\section*{Chlorine uptake by pure water: the cube-root law}

Water in contact with chlorine gas takes up Cl$_2$ in two forms: as dissolved molecules and as the products of hydrolysis. The problems below derive the total uptake as a function of the chlorine partial pressure $p$, test the premises of the derivation, and apply the result to the exhaust of an aluminium etcher.

\paragraph{Conventions.} The gas is ideal and holds $p$ constant. The solution is ideal, the activity of water is 1, and gas and liquid are in equilibrium. Square brackets denote concentrations in mol/m$^3$. Henry's constant is written as a solubility, and the hydrolysis constant is written in concentrations:
\begin{equation}
[\mathrm{Cl_2}] = Hp, \qquad
K_h = \frac{[\mathrm{H^+}][\mathrm{Cl^-}][\mathrm{HOCl}]}{[\mathrm{Cl_2}]} .
\label{eq:equilibria}
\end{equation}
The total $C_T$ counts moles of Cl$_2$ taken up per volume of water. The concentration of chlorine atoms is therefore $2C_T$.

\subsection*{Problem 1: How much chlorine hydrolyses?}

Initially pure water takes up chlorine through
\begin{equation}
\mathrm{Cl_2 + H_2O \rightleftharpoons H^+ + Cl^- + HOCl} .
\end{equation}
Neglect the dissociation of HOCl and the self-ionisation of water. Find $[\mathrm{HOCl}]$ at pressure $p$.

\paragraph{Solution.} Under these premises the reaction is the one source of all three products, and it makes them in equal amounts. Call their common concentration $x$. Equation \eqref{eq:equilibria} becomes $K_h = x^3/(Hp)$, and its positive root is
\begin{equation}
x = (K_h H p)^{1/3} .
\label{eq:x}
\end{equation}
The exponent is one third because one dissolved molecule yields three separate solute particles, each of which enters the equilibrium constant once.

\subsection*{Problem 2: What are the total uptake and the effective solubility?}

Find $C_T$ and the effective solubility $S = C_T/p$. How do they behave as $p \to 0$?

\paragraph{Solution.} Each Cl$_2$ taken up is either still a molecule or has produced one HOCl. Hence $C_T = [\mathrm{Cl_2}] + [\mathrm{HOCl}]$, or
\begin{equation}
C_T = Hp + (K_h H p)^{1/3} .
\label{eq:CT}
\end{equation}
Division by $p$ gives
\begin{equation}
S = H + (K_h H)^{1/3}\, p^{-2/3} .
\label{eq:S}
\end{equation}
As $p \to 0$, the uptake $C_T$ goes to zero, but it does so more slowly than $p$. The product $p^{2/3}S$ tends to $(K_hH)^{1/3}$, so within this model $S$ diverges as $p^{-2/3}$.

\subsection*{Problem 3: Where does the cube-root term dominate?}

Find the pressure $p^*$ at which the two terms of \eqref{eq:CT} are equal, and the local exponent $n = d\ln C_T/d\ln p$.

\paragraph{Solution.} Setting $Hp = (K_hHp)^{1/3}$ gives $(Hp)^2 = K_h$, so
\begin{equation}
p^* = \frac{\sqrt{K_h}}{H}, \qquad C_T(p^*) = 2\sqrt{K_h} .
\end{equation}
The ratio of molecular to hydrolysed chlorine is
\begin{equation}
r = \frac{Hp}{x} = \left(\frac{p}{p^*}\right)^{2/3} .
\end{equation}
In the logarithmic derivative, the linear term carries weight 1 and the cube-root term carries weight $1/3$:
\begin{equation}
n = \frac{Hp + x/3}{Hp + x} = \frac{1 + 3r}{3(1 + r)} .
\label{eq:n}
\end{equation}
The exponent rises from $1/3$ for $p \ll p^*$, through $2/3$ at $p^*$, to 1 for $p \gg p^*$. The cube-root law is thus the low-pressure part of \eqref{eq:CT}, and Henry's law is the high-pressure part.

The plot below shows $C_T$ and its two terms as functions of $p$, for the assumed values $H =$ 0.6 mol/(m$^3$ kPa) and $K_h =$ 400 mol$^2$/m$^6$. On logarithmic axes the two terms are straight lines that cross at $p^* =$ 33.3 kPa, and the total bends gradually from the cube-root line to the Henry line.

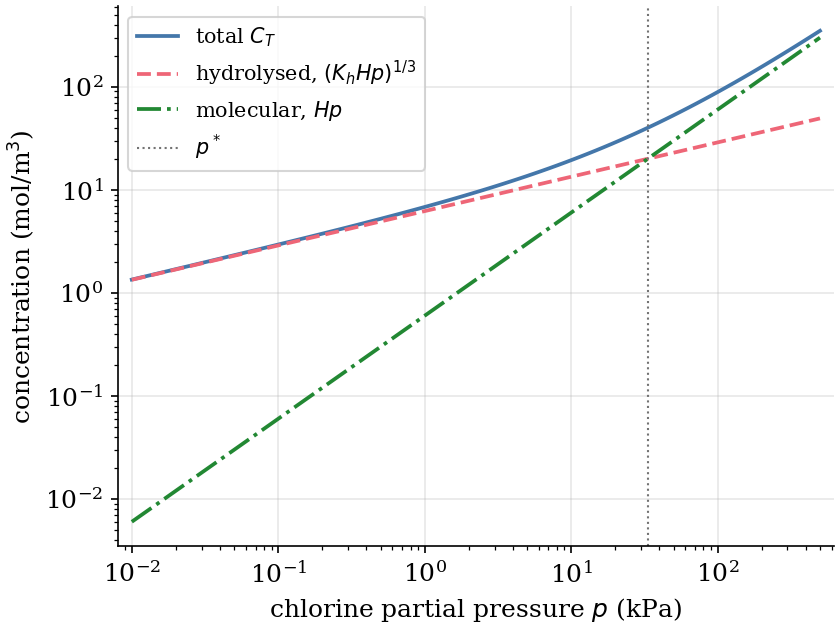

\subsection*{Problem 4: What do the neglected equilibria change?}

Restore the dissociation of HOCl, with constant $K_a = [\mathrm{H^+}][\mathrm{OCl^-}]/[\mathrm{HOCl}]$, and the self-ionisation of water, with $K_w = [\mathrm{H^+}][\mathrm{OH^-}]$. Find the equation for $h = [\mathrm{H^+}]$ and the new limit as $p \to 0$.

\paragraph{Solution.} Let $w = [\mathrm{HOCl}]$. Then $[\mathrm{OCl^-}] = K_a w/h$. Hydrolysis makes one Cl$^-$ for each HOCl, whether or not the latter dissociates afterwards, so
\begin{equation}
[\mathrm{Cl^-}] = w\left(1 + \frac{K_a}{h}\right) .
\end{equation}
Inserting this into \eqref{eq:equilibria} gives $w^2(h + K_a) = K_hHp$. Charge balance, $h = [\mathrm{Cl^-}] + [\mathrm{OCl^-}] + [\mathrm{OH^-}]$, then reads
\begin{equation}
h = w\left(1 + \frac{2K_a}{h}\right) + \frac{K_w}{h},
\qquad w = \sqrt{\frac{K_hHp}{h + K_a}} .
\label{eq:charge}
\end{equation}
The right side of the first equation falls as $h$ grows, while the left side rises, so there is one positive root. The total is now
\begin{equation}
C_T = Hp + [\mathrm{Cl^-}] = Hp + \frac{\sqrt{K_hHp\,(h + K_a)}}{h} .
\label{eq:full}
\end{equation}

To compare with Problem 1, measure concentrations in units of $x$ from \eqref{eq:x}. With $z = h/x$, $a = K_a/x$ and $b = K_w/x^2$, charge balance becomes
\begin{equation}
z = \frac{1 + 2a/z}{\sqrt{z + a}} + \frac{b}{z} .
\label{eq:scaled}
\end{equation}
For $a, b \to 0$ the root is $z = 1$, and \eqref{eq:full} returns to \eqref{eq:CT}. The cube-root law therefore requires $x \gg K_a$ and $x \gg \sqrt{K_w}$.

As $p \to 0$ at fixed $K_a$ and $K_w$, these conditions fail. Then $w \to 0$, and \eqref{eq:charge} gives $h \to h_0 = \sqrt{K_w}$. The leading term of \eqref{eq:full} is
\begin{equation}
C_T \simeq \frac{\sqrt{K_hH\,(h_0 + K_a)}}{h_0}\; p^{1/2} .
\label{eq:half}
\end{equation}
The effective solubility still diverges, but as $p^{-1/2}$. The exponent $-2/3$ belongs to the range in which hydrolysis itself sets the acidity.

\subsection*{Problem 5: Exhaust of an aluminium etcher}

An exhaust stream carries 50 ppm of Cl$_2$ by mole at 298.15 K and a total pressure of 100 kPa. Model the remaining gas as inert nitrogen. Use the assumed model parameters $H =$ 0.6 mol/(m$^3$ kPa) and $K_h =$ 400 mol$^2$/m$^6$. For the test of the premises, assume also p$K_a =$ 7.5 and p$K_w =$ 14, both referred to the standard concentration $c^\circ =$ 1000 mol/m$^3$, so that $K_a = 10^{-\mathrm{p}K_a}c^\circ$ and $K_w = 10^{-\mathrm{p}K_w}(c^\circ)^2$.

\begin{enumerate}
\item Find the uptake and the effective solubility.
\item Check that the neglected equilibria change $C_T$ by less than 0.01 percent.
\item How much exhaust contains as much chlorine as one cubic metre of saturated water?
\item What happens to the uptake if nitrogen dilutes the chlorine to one tenth at the same total pressure?
\item Which chlorine fraction is in equilibrium with water that holds half of the saturation load?
\end{enumerate}

\paragraph{Solution.}

\textbf{(1) Uptake.} The partial pressure is $p =$ 5 Pa, while $p^* =$ 33.3 kPa, so the stream lies on the cube-root side. Equation \eqref{eq:CT} has the two parts
\begin{itemize}
\item dissolved molecules: $Hp =$ 0.00300 mol/m$^3$;
\item hydrolysed chlorine: $x =$ 1.06 mol/m$^3$.
\end{itemize}
Together they give $C_T =$ 1.07 mol/m$^3$. The effective solubility is $S =$ 213 mol/(m$^3$ kPa), which is 355 times $H$. The local exponent from \eqref{eq:n} is $n =$ 0.3352, close to one third.

\textbf{(2) Premises.} Solving \eqref{eq:scaled} numerically and inserting the root into \eqref{eq:full} gives $C_T =$ 1.0657 mol/m$^3$, against 1.0657 mol/m$^3$ from the cube-root model. The difference is within the required limit. The acidity of the saturated water is pH $= -\log_{10}(h/c^\circ) =$ 2.97.

\textbf{(3) Equivalent gas volume.} One cubic metre of exhaust contains $p/(RT)$ moles of Cl$_2$. The ratio of gas volume to water volume with equal chlorine content is
\begin{equation}
\frac{V_g}{V_w} = \frac{C_T RT}{p} = S\,RT .
\end{equation}
Its value is 528, so one cubic metre of saturated water holds the chlorine of 528 m$^3$ of exhaust. With molecular dissolution alone the ratio would be $HRT =$ 1.49.

\textbf{(4) Dilution.} At one tenth of the pressure, \eqref{eq:CT} gives $C_T =$ 0.494 mol/m$^3$. The uptake falls by a factor of 2.16, while the effective solubility rises by a factor of 4.63.

\textbf{(5) Half-loaded water.} Let $x'$ be the HOCl concentration at half load. By \eqref{eq:equilibria} the molecular part is $x'^3/K_h$, so
\begin{equation}
x' + \frac{x'^3}{K_h} = \frac{C_T}{2}, \qquad p' = \frac{x'^3}{K_hH} .
\end{equation}
The root is $x' =$ 0.532 mol/m$^3$, and the equilibrium fraction $p'/P$, with $P$ the total pressure, is 6.29 ppm. Half the load thus corresponds to about one eighth of the feed fraction, because the back-pressure grows nearly as the cube of the load. 

These numbers are results of the model with its assumed constants. The uptake in part (1) follows from one relation: in initially pure water whose acidity comes from chlorine hydrolysis,
\begin{equation}
C_T = Hp + (K_hHp)^{1/3}, \qquad
\frac{C_T}{p} \simeq (K_hH)^{1/3}p^{-2/3} \quad (p \ll p^*) .
\end{equation}